Symmetry group in uniform electric and magnetic fields

Problem. A system of electrons has the point group G and is invariant under time reversal T. It is placed in a static uniform electric field E and a static uniform magnetic field B.

(a) Find which of the operations R and TR, with R in G, remain symmetries.
(b) Find the squares of the surviving antiunitary operations, and decide when they make the Hamiltonian real.
(c) Compare the spectra at B and −B.
(d) Apply the results to a hydrogen Rydberg atom in parallel, tilted and crossed fields.

Solution

1. Premises and conventions

P1. There are N electrons of charge −e, mass mₑ and spin g-factor 2. They move in the real potential energy V(r) of fixed nuclei. SI units are used, and μ = eħ/2mₑ is the Bohr magneton. The spin is s = ħτ/2, where τ stands for the three Pauli matrices. The vector potential is A(r) = ½ B × r, and the kinetic momentum is Π = p + eA. The Hamiltonian is

H(E, B) = Σᵢ [ Πᵢ²/2mₑ + V(rᵢ) + λ sᵢ·(∇V(rᵢ) × Πᵢ) + eE·rᵢ + (2μ/ħ) B·sᵢ ] + Vₑₑ.   (1)

Here λ is a real spin–orbit constant, which may be zero, and Vₑₑ is the Coulomb repulsion, a function of the distances between the electrons.

P2. G is the group of real orthogonal matrices R with V(Rr) = V(r). Write d = det R = ±1. The matrix dR is a proper rotation, through an angle α about a unit vector k. The operator U(R) replaces ψ(r₁, …, r_N) by ψ(R⁻¹r₁, …, R⁻¹r_N) and acts on each spin with

D = cos(α/2) − i sin(α/2) k·τ.   (2)

Inversion thus leaves the spin unchanged. The angles α and α + 2π give D and −D. Both signs are admitted, so the operators U(R) represent the double group.

P3. Time reversal T is complex conjugation K in the position and τz representation, followed by the real matrix −iτy on each spin. Like every antiunitary operator Θ, it obeys

Θ(cψ) = c*Θψ,   ⟨Θξ|Θη⟩ = ⟨ξ|η⟩*.   (3)

P4. The symmetry group M in the fields is defined as the set of those operators U(R) and TU(R), with R in G, that commute with H(E, B).

P5. Statements about levels refer to normalisable eigenvectors, either of H or of its projection on a finite-dimensional subspace that is invariant under T and all U(R). The projector on such a subspace commutes with these operators, so the transformation laws found for H hold for the projection too.

2. Action on position, momentum and spin

The substitution in P2 gives U r U⁻¹ = R⁻¹r and U p U⁻¹ = R⁻¹p. For the spin, take the z axis along k. Equation (2) and the product rules of the Pauli matrices give

D τx D⁻¹ = τx cos α + τy sin α,
D τy D⁻¹ = −τx sin α + τy cos α,
D τz D⁻¹ = τz.

The right-hand sides are the components of (dR)⁻¹τ = dR⁻¹τ. Hence

U r U⁻¹ = R⁻¹r,   U p U⁻¹ = R⁻¹p,   U s U⁻¹ = dR⁻¹s.   (4)

The conjugation K keeps r and reverses p = −iħ∇. It also reverses the imaginary matrix τy and keeps τx and τz. Conjugation with −iτy then reverses τx and τz and keeps τy. Hence

T r T⁻¹ = r,   T p T⁻¹ = −p,   T s T⁻¹ = −s.   (5)

Each electron contributes (−iτy)² = −1 to T². In (2), T reverses both i and τ, so it leaves D unchanged. It also commutes with the real substitution of coordinates. Therefore

T² = (−1)ᴺ,   T U(R) = U(R) T.   (6)

3. Transformation of the Hamiltonian

For an orthogonal matrix, (Ra) × (Rb) = dR(a × b). Define B′ = dRB. Then

U A(r) U⁻¹ = ½ B × R⁻¹r = R⁻¹(½ B′ × r).

Together with (4) this gives U Π U⁻¹ = R⁻¹Π′, where Π′ is the kinetic momentum in the field B′. Now take the terms of (1) in turn.

The kinetic term becomes Π′²/2mₑ, because R⁻¹ preserves lengths. For the same reason Vₑₑ is unchanged, and V is unchanged by P2.

Differentiating V(Rr) = V(r) shows that ∇V at the point R⁻¹r equals R⁻¹∇V(r). The spin–orbit product therefore becomes

(dR⁻¹s)·(R⁻¹∇V × R⁻¹Π′) = d² s·(∇V × Π′) = s·(∇V × Π′).

The last two field terms follow from E·R⁻¹r = (RE)·r and B·dR⁻¹s = B′·s. Collecting all terms,

U(R) H(E, B) U(R)⁻¹ = H(RE, dRB).   (7)

So E transforms as a polar vector and B as an axial vector.

Under T, the kinetic momentum p + eA becomes −p + eA = −(p − eA). This is minus the kinetic momentum in the field −B. The overall sign drops out of Π², and in the spin–orbit term it cancels against the sign of s. The term eE·r is unchanged, and B·s becomes (−B)·s. Hence

T H(E, B) T⁻¹ = H(E, −B).   (8)

Applying (7) and then (8) gives

[TU(R)] H(E, B) [TU(R)]⁻¹ = H(RE, −dRB).   (9)

4. The surviving operations: part (a)

First we show that different fields give different Hamiltonians. Since ∇·A = 0 and A·p = ½ B·L, with L = r × p,

Π²/2mₑ = p²/2mₑ + (μ/ħ) B·L + e²(B × r)²/8mₑ.   (10)

The term in B·L is the one field-dependent term of (1) that contains a derivative. Suppose H(E′, B′) = H(E, B). Equal differential operators have equal coefficients, so (B′ − B) × r = 0 for all r, and B′ = B. The remaining difference is e(E′ − E)·Σᵢ rᵢ, which vanishes for all positions if and only if E′ = E.

By (7) and (9), an operation therefore survives if and only if it restores both fields. Define two subsets of G:

G₊: all R in G with RE = E and dRB = B,
G₋: all R in G with RE = E and dRB = −B.

Writing R for its operators U(R), we have

M = G₊ ∪ T G₋.   (11)

Electric field alone. For B = 0 the two conditions coincide. The orthogonal matrices that fix E are the rotations about E and the reflections in planes containing E. They form the group C∞v(E). Thus

M = [G ∩ C∞v(E)] × {1, T}.   (12)

The identity lies in G₋, so T itself survives.

Magnetic field alone. The condition dRB = B says that the proper rotation dR is a rotation C(α) about B. Hence R = C(α) or R = −C(α). These matrices form the group C∞h(B), which contains the inversion and the reflection −C(π) in the plane normal to B.

The condition dRB = −B says that the proper rotation dR has the eigenvalue −1, with eigenvector B. The eigenvalues of a rotation are 1 and exp(±iα), so α = π, and the axis k is perpendicular to B. There are two possibilities:

d = +1: R = C₂, a half-turn about an axis perpendicular to B;
d = −1: R = −C₂ = σ, the reflection with normal k, whose plane contains B.

These are the elements of D∞h(B) that lie outside C∞h(B). Call this set X(B). Then

M = [G ∩ C∞h(B)] ∪ T[G ∩ X(B)].   (13)

Both fields. The two conditions must hold together, so

G₊ = G ∩ C∞v(E) ∩ C∞h(B),   G₋ = G ∩ C∞v(E) ∩ X(B).   (14)

For B ≠ 0 the sets G₊ and G₋ are disjoint, and T itself is not a symmetry. The sign in dRB = ±B is multiplicative under products of matrices. Hence G′ = G₊ ∪ G₋ is a group, and G₋ is either empty or the single other coset of G₊ in G′. In the first case M is the unitary group G₊. In the second it is the magnetic group written G′(G₊), in which half of the operations carry the factor T.

5. Squares of the antiunitary operations: part (b)

By (6), an operator Θ = TU(R) has the square

Θ² = T² U(R)² = (−1)ᴺ U(R)².   (15)

Let B ≠ 0. By step 4, every R in G₋ is a half-turn or a reflection. In both cases R² = 1, so the coordinates are restored. In both cases dR is a half-turn, so (2) gives D = ∓i k·τ and D² = −1. With N spins, U(R)² = (−1)ᴺ. Therefore

(TC₂)² = (Tσ)² = (−1)ᴺ(−1)ᴺ = +1.   (16)

In a nonzero magnetic field every surviving antiunitary operation squares to +1, for even and for odd N.

For B = 0 and odd N, the surviving operation T has T² = −1. Equation (3) then gives

⟨Tψ|ψ⟩ = ⟨ψ|Tψ⟩* = ⟨Tψ|T²ψ⟩ = −⟨Tψ|ψ⟩.

So Tψ is orthogonal to ψ, and by (8) it has the same energy. This is Kramers degeneracy, and it persists in an electric field of any strength.

6. Reality of the Hamiltonian: part (b), continued

Let Θ be antiunitary, with Θ² = 1 and ΘH = HΘ. Take a complete set of vectors ψ on which H is defined, and form from each the two vectors

ξ = ψ + Θψ,   η = i(ψ − Θψ).

By (3) and Θ² = 1, they satisfy Θξ = ξ and Θη = η. Since ψ = (ξ − iη)/2, these invariant vectors are again complete.

The scalar product of two invariant vectors equals its own complex conjugate by (3), so it is real. Gram–Schmidt orthogonalisation, with dependent vectors discarded, then uses real coefficients, and real combinations of invariant vectors are invariant. The result is an orthonormal basis ξ₁, ξ₂, … with Θξⱼ = ξⱼ. In this basis

⟨ξⱼ|Hξₖ⟩* = ⟨Θξⱼ|ΘHξₖ⟩ = ⟨Θξⱼ|HΘξₖ⟩ = ⟨ξⱼ|Hξₖ⟩.   (17)

The Hermitian matrix of H is thus real and symmetric. The basis was built from Θ without reference to H. One and the same basis therefore serves for all strengths and directions of the fields for which Θ survives. By (16), such a basis exists whenever B ≠ 0 and G₋ is not empty.

The real form is compatible with the unitary symmetry labels. For B ≠ 0, the operators of G₊ are rotations about one axis, with or without inversion, so they commute with one another. The space splits into sectors, in each of which every such operator U has a definite eigenvalue χ, with |χ| = 1.

The product ΘU is also an antiunitary element of M, so (16) gives ΘUΘU = 1. With Θ² = 1 this is UΘ = ΘU⁻¹. If Uψ = χψ, then

U(Θψ) = Θ(χ*ψ) = χ Θψ.   (18)

Hence Θ maps each sector into itself. The construction of the invariant basis can be carried out sector by sector, and each block of H is real.

Each basis vector so obtained spans a line that is invariant under all U and under Θ, and hence under all of M. The irreducible corepresentations of M, that is, its irreducible representations by unitary and antiunitary operators, are therefore one-dimensional. For B ≠ 0 the group M forces no degeneracy.

7. Reversal of the magnetic field: part (c)

Let H(E, B)ψ = Wψ. The energy W is real, so (8) gives

H(E, −B) Tψ = T H(E, B)ψ = W Tψ.

The map T is invertible and preserves orthogonality, so the multiplicities agree as well. With the levels numbered in ascending order,

Wₖ(E, B) = Wₖ(E, −B).   (19)

This argument uses (8) and nothing about G. The spectrum is even in B also when G₋ is empty and step 6 supplies no real basis.

The symmetry labels can change in the reversal. If Uψ = χψ, then (6) gives U(Tψ) = χ* Tψ. The sector χ at B therefore has the same levels as the sector χ* at −B. Suppose that G₊ contains all rotations about the axis of B. The total angular momentum along that axis is then conserved, with eigenvalues ħν, and the rotation through α has χ = exp(−iνα). With the direction of the axis held fixed in the reversal,

W(ν; B) = W(−ν; −B).   (20)

Equation (19) is thus a statement about the set of levels. It does not require a level with fixed labels to be even in B.

8. The hydrogen atom: part (d)

Take N = 1 and V = −e²/(4πε₀r), so that G = O(3). Let both fields be nonzero, and choose the axes so that

B = (0, 0, B),   E = (E sin β, 0, E cos β).

From here on, the letters E and B in scalar formulas denote these amplitudes, with E > 0 and B of either sign. Write σ(y) for the reflection y → −y, σ(z) for z → −z, and C₂(x) for the half-turn about the x axis. We test the candidates in (14) against the condition RE = E.

A rotation C(α) about z fixes E for every α if sin β = 0. Otherwise it must be the identity.

An element −C(α) reverses the z component, so it requires cos β = 0. It then fixes E for α = π, which is σ(z).

A half-turn about an axis in the xy plane fixes E if that axis is along E. This requires cos β = 0 and gives C₂(x).

A reflection whose normal lies in the xy plane fixes E if the normal is perpendicular to E. Every such reflection qualifies if sin β = 0. Otherwise σ(y) is the one solution.

The three cases are therefore:

Parallel or antiparallel fields: G₊ = C∞, G₋ consists of all reflections in planes containing z, and M = C∞v(C∞).

Crossed fields: G₊ consists of 1 and σ(z), G₋ consists of σ(y) and C₂(x), and M = C₂v(Cs).

Tilted fields, at any other angle: G₊ consists of the identity, G₋ consists of σ(y), and M = Cs(C₁).

In each case Tσ(y) survives, where σ(y) is the reflection in a plane containing both fields. The hydrogen Hamiltonian is therefore real in a suitable basis at every angle β.

To find that basis, choose the sign D = iτy for σ(y). This matrix is real, and (−iτy)(iτy) = 1, so the spin matrices cancel in Θ = TU(σ(y)). On each spin component,

(Θψ)(x, y, z) = ψ*(x, −y, z).   (21)

In polar coordinates this is conjugation combined with φ → −φ. With Condon–Shortley phases, a spherical harmonic Yₗₘ is a real function of θ times exp(imφ), so it is invariant. Products of real radial functions, spherical harmonics and spin states quantised along z thus form a basis of the kind used in (17). In it the whole of (1) is real, including the spin–orbit term and the term quadratic in B.

9. Numerical illustration

The model is defined as follows. Set λ = 0, keep the terms of (1) that are linear in the fields, and project on the shell of principal quantum number n. This shell is invariant under O(3) and T, as P5 requires. Equations (7) to (9) hold order by order in the fields, so the operations of step 8 remain symmetries. By (10), the shift from the field-free energy is governed by

H₁ = (μ/ħ) B (Lz + 2sz) + eE (x sin β + z cos β).   (22)

Define the two energies

b = μB,   f = (3/2) n e a₀ E,

where a₀ is the Bohr radius. Take n = 20, B = 0.05 T and E = 15 V/cm. The shell holds 2n² = 800 states, and

b = 2.89 μeV,   f = 2.38 μeV.

Matrix elements. Use the states |n, l, m⟩ with radial functions positive near the origin, and a fixed spin projection mₛ = ±½. The magnetic term is diagonal, with the real entries b(m + 2mₛ). The standard hydrogen radial integral of r between l = 0 and l = 1 in one shell is −(3/2) n a₀ √(n² − 1). The angular integrals are

⟨Y₀₀|cos θ|Y₁₀⟩ = 1/√3,   ⟨Y₀₀|sin θ cos φ|Y₁,±₁⟩ = ∓1/√6.

For tilted fields with β = π/3, their products give

⟨n, 0, 0|H₁|n, 1, 0⟩ = −f cos β √((n² − 1)/3) = −13.7 μeV,
⟨n, 0, 0|H₁|n, 1, ±1⟩ = ±f sin β √((n² − 1)/6) = ±16.8 μeV.

These elements are real, as (17) and (21) require.

Levels. Pauli's theorem for the Coulomb problem states that within one shell

L = J₁ + J₂,   r = (3/2) n a₀ (J₁ − J₂)/ħ,

where r means the projected position operator. J₁ and J₂ are commuting angular momenta, each with quantum number j = (n − 1)/2, here 9.5. Substitution in (22) gives

H₁ = (w₊·J₁ + w₋·J₂ + 2b sz)/ħ,   w± = (±f sin β, 0, b ± f cos β).

The three terms commute. Quantise J₁ along w₊, J₂ along w₋ and the spin along z. The shifts are

ΔW(m₁, m₂, mₛ) = m₁|w₊| + m₂|w₋| + 2b mₛ,
|w±| = √(b² + f² ± 2bf cos β),   (23)

with m₁ and m₂ running from −j to j in unit steps. For b > 0 the highest shift is j(|w₊| + |w₋|) + b. The values for the three geometries are:

Parallel, β = 0: |w₊| = 5.28 μeV, |w₋| = 0.513 μeV, highest shift 57.9 μeV.

Tilted, β = π/3: |w₊| = 4.58 μeV, |w₋| = 2.67 μeV, highest shift 71.8 μeV.

Crossed, β = π/2: |w₊| = |w₋| = 3.75 μeV, highest shift 74.1 μeV.

In crossed fields, states with the same m₁ + m₂ and the same mₛ have equal shifts. This degeneracy belongs to the linear shell model (23), since by step 6 the group C₂v(Cs) forces none.

Field reversal. Replacing B by −B changes the sign of b, which interchanges |w₊| and |w₋| in (23). Hence

ΔW(m₁, m₂, mₛ; B) = ΔW(m₂, m₁, −mₛ; −B).

For β = π/3, the state with labels (j, −j, ½) has the shift 21.0 μeV in the field B. In the field −B the same labels give −21.0 μeV, while the labels (−j, j, −½) give 21.0 μeV. The reversal permutes the labels and leaves the set of levels unchanged, in agreement with (19).

How can the spectrum be even in B when a level with fixed labels is not? The figure shows the shifts (23) of four states (m₁, m₂, mₛ) against b = μB, for n = 20, E = 15 V/cm and β = π/3, with the values b = ±2.89 μeV of the example marked. None of the four curves is symmetric about b = 0, but each is the mirror image of its partner (m₂, m₁, −mₛ), so the set of levels is the same at B and −B.

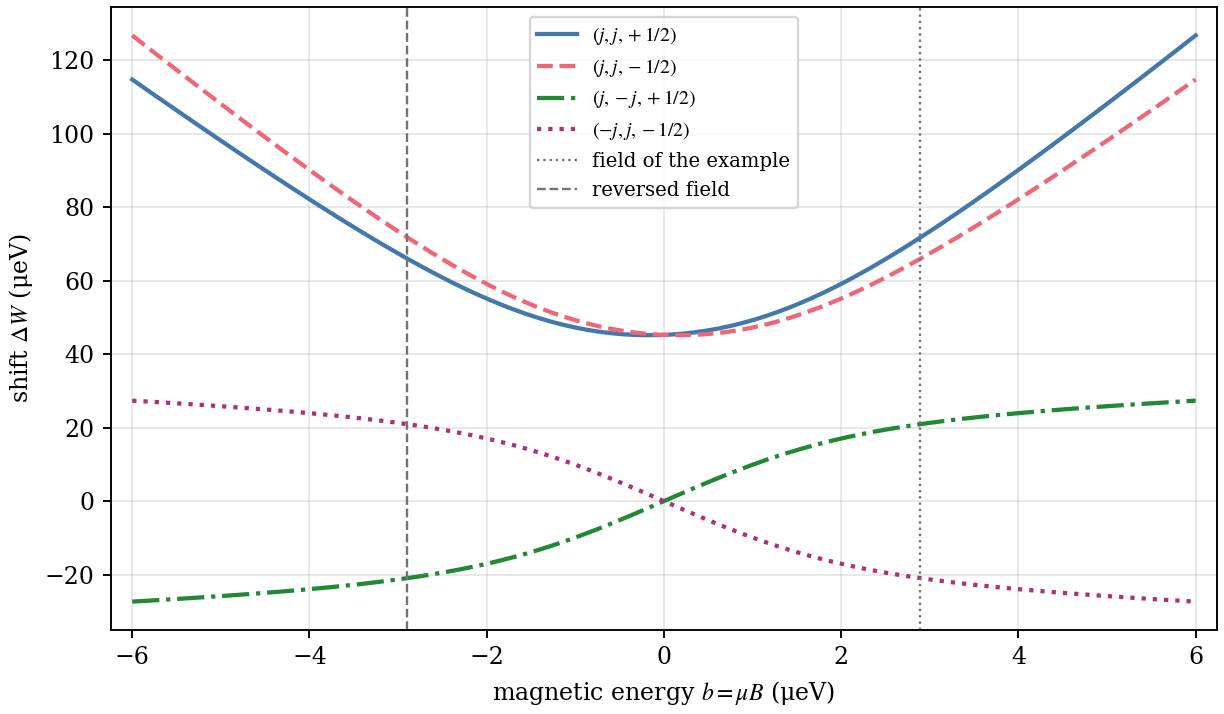

